\section*{Problem 1: The shape of the front}

\textbf{Lecturer.} A film of thickness $h$ lies on a stop layer and carries a thin mask with a straight edge. Measure $x$ horizontally from the edge, positive under the mask, and $z$ downward from the top of the film. The film is exposed at $z=0$ for $-w\le x\le 0$. Every exposed film surface recedes along its normal at the same constant rate $r$; the mask and the stop layer do not etch. Find the front under the mask at time $t$.

\textbf{Student.} The floor goes down at $r$ and the wall goes sideways at $r$. Why isn't the answer a square corner at $x=z=rt$?

\textbf{Lecturer.} Because at $t=0$ there is no wall. Start from the rule itself.

\textbf{Solution.} In a short time $\Delta t$ the etch removes all film within a distance $r\,\Delta t$ of the space already open. Adding up such steps, a point is removed once $rt$ equals the length of its shortest path through the layer to the original opening. The layer $0\le z\le h$ is convex, so that path is a straight segment. From a point $(x,z)$ with $x\ge 0$ to a point $(s,0)$ of the opening, the squared distance is
\begin{equation}
(x-s)^2+z^2,\qquad -w\le s\le 0 .
\end{equation}
It is smallest at $s=0$, the mask edge. The removal time is therefore
\begin{equation}
T(x,z)=\frac{\sqrt{x^2+z^2}}{r},
\end{equation}
and the front at time $t$ is the part of the circle
\begin{equation}
x^2+z^2=R^2,\qquad R=rt,
\end{equation}
that lies in $x\ge0$, $0\le z\le h$. Your corner point $(R,R)$ is $\sqrt2\,R$ from the edge, so it is still film at time $t$ if it lies inside the layer.

\textbf{Student.} And when the floor reaches the stop layer? Doesn't the etch then get a new starting line at the bottom?

\textbf{Lecturer.} The newly opened space consists of points that were themselves reached from the opening. A path through them is no shorter than the straight segment, by the triangle inequality. The circle keeps its centre, and the stop layer merely cuts it off at $z=h$.

\section*{Problem 2: Undercut and foot}

\textbf{Lecturer.} Let $t_c=h/r$ be the time to clear the film in the opening, and let the etch run for $t=(1+d)t_c$. The number $d\ge0$ is the overetch fraction. Find the undercut $U$ at the mask and the recess $F$ of the foot at the stop layer, both measured from the mask edge.

\textbf{Solution.} The radius is
\begin{equation}
R=rt=h(1+d).
\end{equation}
At the mask, $z=0$ gives
\begin{equation}
U=h(1+d).
\end{equation}
At the stop layer, $z=h$ gives $F^2=R^2-h^2=h^2\left[(1+d)^2-1\right]$, so
\begin{equation}
F=h\sqrt{d(2+d)} .
\end{equation}

\textbf{Student.} With no overetch, $U=h$ but $F=0$. Can one etch give two such different answers?

\textbf{Lecturer.} Yes. At $t_c$ the front has travelled a distance $h$ in every direction from the edge. Going sideways, that distance is all undercut. Going straight down, it is just used up at the stop layer. The two lengths stay tied together by
\begin{equation}
U^2-F^2=h^2 .
\end{equation}

\section*{Problem 3: How fast the foot moves}

\textbf{Lecturer.} Find the speed of the foot along the stop layer for $d>0$, and the angle $\theta$ between the film's sidewall and the stop layer at the foot.

\textbf{Solution.} Since $t=(1+d)h/r$, a change $\mathrm{d}t$ corresponds to a change $(r/h)\,\mathrm{d}t$ in the overetch fraction. Hence
\begin{equation}
v_F=\frac{r}{h}\,\frac{\mathrm{d}F}{\mathrm{d}d}
=r\,\frac{1+d}{\sqrt{d(2+d)}} .
\end{equation}
On the circle $x=\sqrt{R^2-z^2}$, the slope at $z=h$ is $\mathrm{d}x/\mathrm{d}z=-h/F$. The angle thus obeys
\begin{equation}
\tan\theta=\frac{F}{h},\qquad \sin\theta=\frac{F}{R}.
\end{equation}

\textbf{Student.} I object. Since $(1+d)^2=d(2+d)+1$, your fraction is larger than 1. How can the foot outrun the etch rate?

\textbf{Lecturer.} The rate $r$ belongs to motion along the normal. The foot is the point where a tilted surface meets a fixed plane, and it slides along that plane. Project its velocity on the normal:
\begin{equation}
v_F\sin\theta=r\,\frac{R}{F}\,\frac{F}{R}=r .
\end{equation}
Each surface element obeys the rule. The wedge at the foot is thin when $\theta$ is small, so a small normal step uncovers a long strip of stop layer.

\section*{Problem 4: Small overetch}

\textbf{Lecturer.} Find the leading form of $F$ for small $d$, and bound the error of using it.

\textbf{Student.} Surely a small overetch gives a proportionally small recess?

\textbf{Solution.} Factor the result of Problem 2:
\begin{equation}
F=h\sqrt{2d}\,\sqrt{1+\frac d2}.
\end{equation}
As $d\to0$ the second root tends to 1, which leaves
\begin{equation}
F\simeq h\sqrt{2d}.
\end{equation}
For $d>0$ the second root lies between 1 and $1+d/4$. The leading form is therefore too small, by at most the fraction $d/4$ of itself.

\textbf{Lecturer.} So the recess is small, but not in proportion. Cutting a small overetch to a quarter halves the recess, to leading order. The undercut at the mask, by contrast, grows by $hd$, which is linear.

\section*{Problem 5: Photoresist under a hard mask in an O-atom afterglow}

\textbf{Lecturer.} A hard-mask line of width $W=800$~nm covers a photoresist layer of thickness $h=200$~nm, with open resist on both sides. The resist is etched in an O-atom afterglow with an overetch of 20\%. Take an assumed removal rate of $r=2$~nm/s. Find the etch time and the resist left under the line. Then find the largest overetch for which the foot recedes by no more than $b=80$~nm per side.

\textbf{Student.} Why may I use a circle here? The undercut is in the shade of the mask.

\textbf{Lecturer.} That is where the premises enter. The model contains neutral O atoms and no ions. Their density $n$ and mean speed $\bar v$ are the same at every exposed resist surface, and their directions are random. Each surface element then receives the flux $n\bar v/4$, whatever its orientation. With the same removal per arriving atom everywhere, the rate is the same everywhere. The hard mask stays rigid, and neither it nor the stop layer etches.

\textbf{Solution, first part.} The clearing time is $t_c=h/r=100$~s, and the full etch takes $(1+d)t_c=120$~s. On each side,
\begin{equation}
U=h(1+d)=240~\text{nm},\qquad
F=h\sqrt{d(2+d)}=132.7~\text{nm}.
\end{equation}
Since $2U<W$, the two fronts have not met, and each side follows its own edge. The remaining resist has the widths
\begin{equation}
W-2U=320~\text{nm at the top},\qquad
W-2F=534.7~\text{nm at the foot}.
\end{equation}
The sidewall meets the stop layer at $\theta=33.6^\circ$, and at the end of the etch the foot moves at 3.62~nm/s.

\textbf{Student.} The foot recess is over the budget of 80~nm. For the second part I'd set $hd=b$, which allows an overetch of 40\%.

\textbf{Lecturer.} Put that into the formula for $F$. The foot would recede by 196~nm, more than twice the budget. The length $hd$ is the extra undercut at the mask, not the recess at the foot.

\textbf{Student.} Then the square-root law: $h\sqrt{2d}=b$ gives $d=b^2/(2h^2)$, or 8\%.

\textbf{Lecturer.} Closer, but Problem 4 showed that this law understates $F$. The foot would recede by 81.6~nm, still over the budget. Solve the full relation.

\textbf{Solution, second part.} Setting $F=b$ gives $(1+d)^2=1+b^2/h^2$, so
\begin{equation}
d_{\max}=\sqrt{1+\frac{b^2}{h^2}}-1=0.0770.
\end{equation}
This is an overetch of 7.70\%, or 7.70~s after clearing at the assumed rate. The undercut at the mask is then
\begin{equation}
U=\sqrt{h^2+b^2}=215.4~\text{nm}.
\end{equation}

At what overetch does each of the three relations reach the budget? The plot shows the foot recess $F$, the square-root law $h\sqrt{2d}$ and the extra undercut $hd$ against the overetch fraction $d$, for $h=200$~nm, with the budget $b=80$~nm as a horizontal line. The full relation reaches the budget at 7.70\%, the square-root law slightly later at 8\%, and the straight line $hd$ only at 40\%, where the foot is already far over the budget.

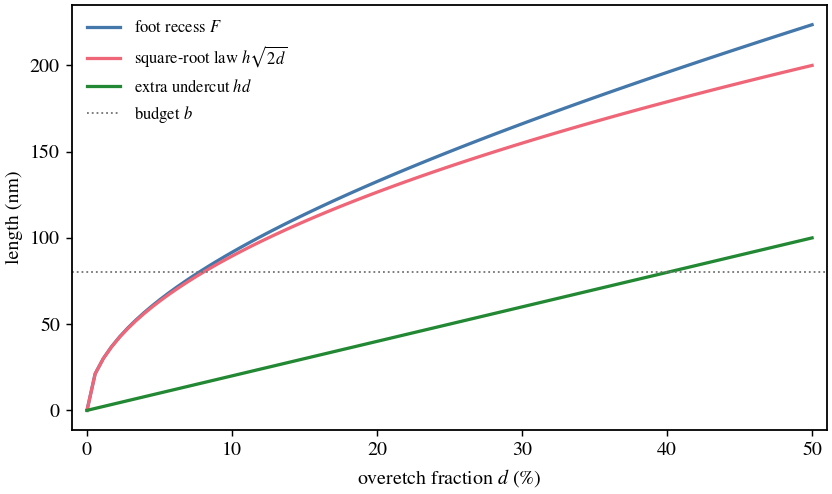

\textbf{Student.} So if the true rate differs from your assumed one, are all these lengths wrong?

\textbf{Lecturer.} Not if $d$ is kept fixed. The formulas for $U$, $F$ and $d_{\max}$ contain $h$, $d$ and $b$, but not $r$. The rate sets the times. If instead you keep the total time fixed, a changed rate changes $R=rt$, and with it $d=rt/h-1$; the foot then shifts according to the square-root formula.